Appendix. Exponential-to-linear elongation of a nanowire fed by its sidewalls

Model and notation

A cylindrical III–V wire of radius R stands on a substrate. The coordinate z runs along its axis from the base, z = 0, to the tip, z = L(t), which carries a catalyst droplet. The length at t = 0 is L₀ > 0. A prime denotes ∂/∂z, and fluxes are positive towards the tip. The six problems below rest on five premises.

P1. Decomposition of the vapour precursor puts group-III adatoms on the sidewall at a rate J per unit area. J is the net supply, which excludes precursor that leaves unreacted. It is uniform along the wire and constant in time.

P2. The adatoms have an areal density n(z, t), independent of the azimuth. They diffuse with a constant coefficient D and desorb at a rate n/τ per unit area, with a constant lifetime τ. They are not built into the sidewall, so R stays constant. The diffusion length is λ = √(Dτ).

P3. The base is reflecting: no adatoms pass between wire and substrate, so n′ = 0 at z = 0.

P4. The tip is a perfect sink, n = 0 at z = L, and receives no group-III atoms directly from the vapour. The droplet keeps its size and composition. The group-V supply suffices to turn each arriving group-III atom into one III–V pair of volume Ω, and the new crystal is spread over the cross-section πR².

P5. The adatom density is quasi-steady: at each instant it has the stationary profile that belongs to the current length. Problem 5 derives the first correction to this premise.

The reduced length is x = L/λ, with initial value x₀ = L₀/λ.

Problem 1. The adatom profile

Set up the adatom balance on the sidewall and find the quasi-steady density n₀(z) on a wire of length L.

Solution. A ring of height dz has the area 2πR dz. It gains atoms from the supply J and loses them by desorption, and the diffusive flux per unit length of circumference through its edges is −Dn′. Dividing the balance by the area of the ring gives

∂n/∂t = Dn″ − n/τ + J.   (1)

Under P5 the left side is set to zero, and with D = λ²/τ,

λ²n₀″ − n₀ = −Jτ.   (2)

The general solution is n₀ = Jτ + A cosh(z/λ) + B sinh(z/λ). The reflecting base requires B = 0. The sink at the tip then requires A = −Jτ/cosh x, so that

n₀(z) = Jτ [1 − cosh(z/λ)/cosh x].   (3)

The density is greatest at the base and falls monotonically to zero at the tip. For x ≪ 1, expansion of both hyperbolic cosines gives n₀ ≈ J(L² − z²)/(2D). The lifetime has dropped out of this parabola, so desorption plays no part at leading order. For x ≫ 1 the density has a plateau at Jτ, where supply and desorption balance, and near the tip it follows Jτ[1 − exp(−(L − z)/λ)]. The depleted zone below the tip then has the width λ.

Problem 2. The current into the tip

Find the number of atoms that enter the droplet per unit time. Find also the fraction p(z) of the atoms supplied at height z that reach it, and the fraction η of the whole supply that does so.

Solution. The flux relative to the moving tip is −Dn′ − n dL/dt, and the second term vanishes there because n = 0. The flux into the droplet per unit length of rim is therefore j = −Dn′(L). From (3), with Dτ/λ = λ,

j₀ = Jλ tanh x.   (4)

The total current is I = 2πRj₀ = 2πRJλ tanh x. It equals the whole supply to a strip of sidewall of height λ tanh x, which we call the collection length. This length tends to L for a short wire and to λ for a long one.

To resolve the current by place of origin, replace J by an arbitrary source g(z), so that Dn″ − n/τ = −g with the same boundary conditions. Define

p(z) = cosh(z/λ)/cosh x,   (5)

which obeys Dp″ = p/τ, p′(0) = 0 and p(L) = 1. Multiply the equation for n by p and integrate from 0 to L. After two integrations by parts the integrals containing n cancel, and the left side reduces to D(pn′ − np′) taken between the limits. This vanishes at the base and equals Dn′(L) = −j at the tip. Hence

j = ∫₀ᴸ p(z) g(z) dz.   (6)

A source concentrated at z thus delivers the fraction p(z) of its atoms to the tip. Setting g = J in (6) reproduces (4). The whole supply per unit length of circumference is JL, so

η = j₀/(JL) = (tanh x)/x.   (7)

The remainder desorbs: integration of n₀/τ over the sidewall gives J(L − λ tanh x), and this loss and j₀ add up to JL.

Problem 3. The growth law

Derive the elongation rate and integrate it to obtain L(t).

Solution. By P4 the crystal gains volume at the rate ΩI, so πR² dL/dt = Ω · 2πRJλ tanh x. Therefore

dL/dt = (2ΩJλ/R) tanh(L/λ).   (8)

The factor 2/R is the ratio of the circumference, which collects, to the cross-section, which has to be filled. Define a rate constant k and a speed v by

k = 2ΩJ/R,   v = kλ.   (9)

Equation (8) becomes dx/dt = k tanh x. Since the derivative of ln sinh x with respect to x is 1/tanh x, this is the statement that d(ln sinh x)/dt = k. Integration from t = 0 gives

sinh(L/λ) = sinh(L₀/λ) exp(2ΩJt/R).   (10)

Solved for the length and for the time, the result reads

L(t) = λ arsinh[sinh x₀ exp(kt)],   (11)

t = (1/k) ln(sinh x/sinh x₀).   (12)

The rate (8) vanishes at L = 0, so the condition L₀ > 0 is needed: the model describes the elongation of an existing stub. The quantities Ω, J, R and t enter (11) through the single combination kt. Wires with the same L₀ and λ therefore follow one curve when their lengths are plotted against ΩJt/R.

Problem 4. The exponential and linear stages

Find the forms of L(t) for L ≪ λ and L ≫ λ, their deviations from (11), and the time at which L passes λ.

Solution. Define L_exp = L₀ exp(kt). Eliminating exp(kt) with (10) gives

L/L_exp = (x/sinh x)/(x₀/sinh x₀) = 1 − (x² − x₀²)/6 + O(x⁴).   (13)

A short wire thus grows exponentially. It collects nearly the whole supply to its sidewall, and the collecting area is proportional to its length, so dL/dt ≈ kL. The rate constant k contains neither D nor τ. Because x/sinh x decreases with x, L_exp lies above L for all t > 0.

For the long wire, write ln sinh x = x − ln 2 + ln[1 − exp(−2x)] and insert this in (12). Rearranging gives

L = L_lin − λ ln[1 − exp(−2x)],   (14)

where

L_lin = v(t − t_d),   t_d = −(1/k) ln(2 sinh x₀).   (15)

The last term of (14) is a positive contribution that decays as λ exp(−2x). The length therefore approaches the straight line L_lin from above. The growth becomes linear because the collection length saturates at λ: further sidewall lengthens the plateau of (3), where the supply is lost by desorption. The line crosses the time axis at t_d, which is positive when sinh x₀ < 1/2.

We define the crossover by L = λ. By (12) it occurs at

t_c = (1/k) ln(sinh 1/sinh x₀).   (16)

At this moment the elongation rate is v tanh 1 = 0.762 v, and the length exceeds L_lin by 0.145 λ. For x₀ ≪ 1, halving the initial length postpones the crossover by (ln 2)/k, which is one doubling time of the exponential stage.

Problem 5. The quasi-steady condition

Identify the small parameter behind P5 and find the correction to the tip flux to first order in it.

Solution. Measure z in units of λ, t in units of 1/k and n in units of Jτ. The right side of (1) then has coefficients of unit magnitude, and the time derivative is multiplied by

ε = kτ = 2ΩJτ/R.   (17)

This is the ratio of the number of adatoms per unit length on the plateau, 2πRJτ, to the number of group-III atoms per unit length of crystal, πR²/Ω.

Consider first an initial departure from (3) at fixed L. It obeys (1) without the source and can be expanded in the modes cos[(2m + 1)πz/(2L)], with m = 0, 1, 2, … Mode m decays at the rate 1/τ + D[(2m + 1)π/(2L)]², which exceeds 1/τ. Equation (8) gives dL/dt ≤ kL, so ln L changes by at most ε during one lifetime. For ε ≪ 1 the initial profile is thus forgotten before the length has changed appreciably.

After this transient write n = n₀ + n₁, where n₁ is of first order in ε and obeys the same boundary conditions. Equation (1) gives Dn₁″ − n₁/τ = ∂n₀/∂t, which is the problem solved by (6) with the source g = −∂n₀/∂t. From (3) and (5), ∂n₀/∂L = (Jτ/λ) p(z) tanh x. Multiplying by dL/dt = kλ tanh x gives

g = −εJ p(z) tanh²x.

The integral of p² from 0 to L is (λ/2)(tanh x + x/cosh²x). The correction j₁ to the flux therefore satisfies

j₁/j₀ = −(ε/2) tanh x (tanh x + x/cosh²x).   (18)

The correction is negative, because part of the supply goes into raising the adatom density as the wire lengthens. Since x ≤ sinh x cosh x, the bracket is at most 2 tanh x, and so |j₁/j₀| ≤ ε tanh²x < ε at every length. For a long wire the ratio tends to −ε/2. Equation (10) thus holds under P1–P4 to leading order in ε ≪ 1.

Problem 6. A gold-catalysed GaAs wire

Model a gold-catalysed GaAs wire of radius R = 20 nm by P1–P5, with gallium as the diffusing species and the gold droplet as the sink. Take the following assumed model parameters: a gallium diffusion length on the micrometre scale, λ = 1000 nm; a diffusion coefficient D = 10⁻⁷ cm²/s; a net supply J = 1 nm⁻² s⁻¹; a volume per GaAs pair Ω = 0.045 nm³; and an initial length L₀ = 100 nm. The results below belong to this model.

(a) Find the scales of the growth and check the quasi-steady condition.
(b) Locate the crossover and tabulate the growth.
(c) Find the time needed to reach a length of 3000 nm.
(d) Find the effect of doubling the radius.

Solution. (a) Equation (9) gives k = 0.00450 s⁻¹. The length of a short wire grows by a factor e in 1/k = 222 s and doubles in 154 s. The limiting speed is v = 4.50 nm/s, which corresponds to a current 2πRJλ of 1.26 × 10⁵ gallium atoms per second. The initial elongation rate, from (8), is 0.449 nm/s.

The adatom lifetime is τ = λ²/D = 0.100 s, and the plateau density is Jτ = 0.100 nm⁻². Equation (17) gives ε = 4.50 × 10⁻⁴. By (18), the first-order correction to the elongation rate is less than one part in a thousand at every length.

(b) With x₀ = 0.100, equation (16) puts the crossover at t_c = 547 s, and (15) gives t_d = 357 s. The table lists L from (11), the two limiting forms, the rate (8) and the collected fraction (7). Negative entries of L_lin belong to times before t_d.

t (s) | L (nm) | L_exp (nm) | L_lin (nm) | dL/dt (nm/s) | η
120 | 171 | 172 | -1068 | 0.76 | 0.990
300 | 377 | 386 | -258 | 1.62 | 0.955
600 | 1189 | 1488 | 1092 | 3.74 | 0.698
900 | 2450 | 5740 | 2442 | 4.43 | 0.402
1200 | 3793 | 22141 | 3792 | 4.50 | 0.263

The first two rows precede the crossover, and in them the exponential form is within 3 per cent of L. In the last two rows the linear form is within 1 per cent of L. The wire speeds up throughout, while the share of the sidewall supply that reaches the droplet falls.

The curve L(t) of (11) runs between its two limiting forms, peeling away below L_exp and closing in on the straight line L_lin from above. The figure shows all three against time for R = 20 nm, λ = 1000 nm, L₀ = 100 nm and k = 0.00450 s⁻¹. At the crossover, t_c = 547 s, neither form is accurate: L_exp is 17 per cent too high and L_lin is 15 per cent too low.

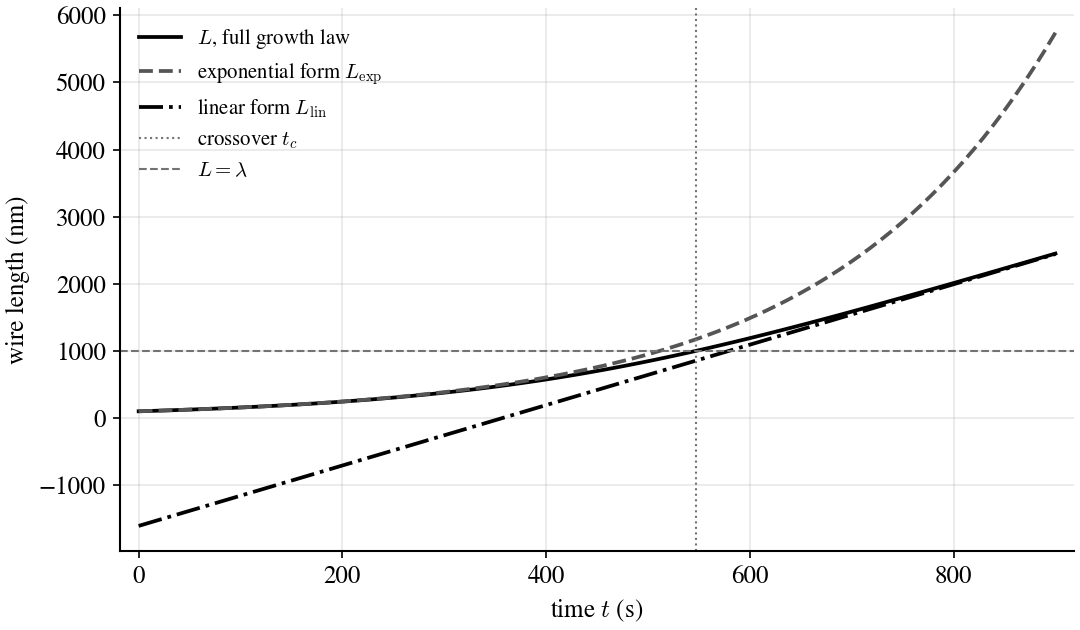

(c) Equation (12) gives t = 1020 s for L = 3000 nm. Growth from L₀ at the constant speed v would take 644 s. The slow start, during which the collection length is still below λ, therefore costs 379 s. At the final length the droplet receives 33.2 per cent of the gallium supplied to the sidewall, and the rest desorbs.

(d) At fixed J, λ, Ω and L₀, doubling the radius to 40 nm halves k and v and doubles t_c and t_d. The thicker wire reaches at time 2t the length that the thinner one has at time t. After 1200 s it is 1189 nm long, against 3793 nm for the wire of radius 20 nm. The ratio of the lengths, 3.19, exceeds the ratio 2 of the limiting speeds, because the thinner wire also leaves the exponential stage earlier. By (14) and (15) the ratio of the lengths tends to 2 as t → ∞.